# Why a larger displacement broadens an emission band

When a defect emits light, its atoms have no time to move. They start the transition arranged as suits the excited state and find themselves displaced by $\Delta Q$ from the ground-state minimum. The energy left in vibration is missing from the photon, so a spread in vibrational energy is also a spread in photon energy. Where does that spread come from, if the defect is cold and starts in its lowest vibrational state?

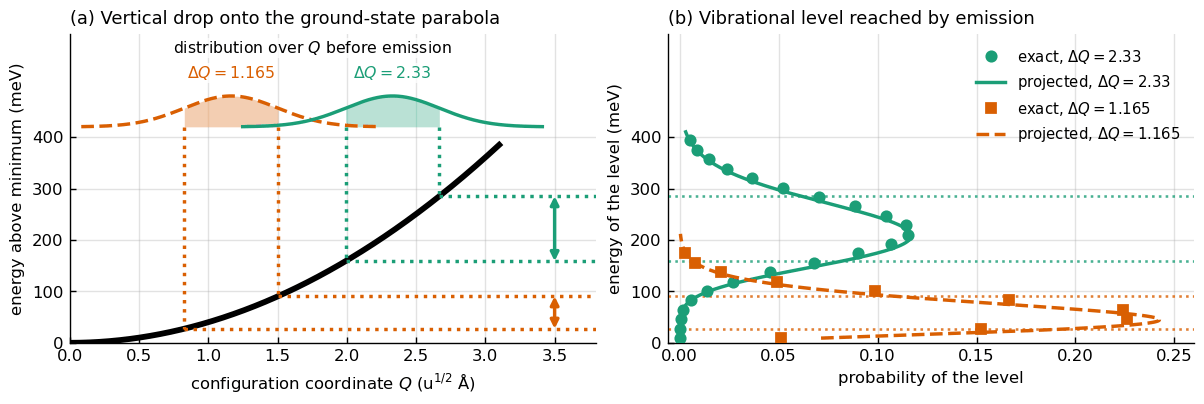

Start with the two bells at the top of panel (a). They show the zero-point distribution over the configuration coordinate $Q$ for two displacements in a model defect, with one vibrational mode of the same frequency in both electronic states. The bells are equally wide. Now follow the dotted lines from the shaded strips, which cover one standard deviation to either side of the centre, down to the parabola and across to the energy axis. The orange strip becomes an interval of about 63 meV, the teal strip one of about 126 meV. The uncertainty in position is the same; the parabola is steeper where the teal strip lands.

For a parabola $V = kQ^2$, a strip of width $w$ centred at $\Delta Q$ covers the energy interval

$$k\left(\Delta Q+\tfrac{w}{2}\right)^2-k\left(\Delta Q-\tfrac{w}{2}\right)^2 = 2k\,\Delta Q\,w ,$$

which is exactly the slope at the centre times the width. Doubling $\Delta Q$ therefore doubles the broadening. The energy at the centre of the strip, $k\,\Delta Q^2$, grows fourfold. A strongly displaced defect thus has a broader band in meV, but a narrower one relative to the vibrational energy it leaves behind.

Panel (b) tests this picture against the exact quantum probabilities of the separate vibrational levels. The projected curves follow the markers well, and the teal peak is about half as high as the orange one because the same total probability is shared among roughly twice as many levels.

The remaining mismatch has a pattern. Above each peak the markers tend to lie to the right of the curve, and below it to the left: the exact distribution sits slightly higher in energy. Dropping vertically onto the parabola counts only potential energy, but the atoms also carry zero-point kinetic energy into the ground state. On average this is a quarter of a vibrational quantum, here $18.3/4 \approx 4.6$ meV. That is small beside the teal interval, but more noticeable beside the orange one. The projection is therefore most trustworthy when the displacement is large and the landing point lies well up the parabola's side.

Timing: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
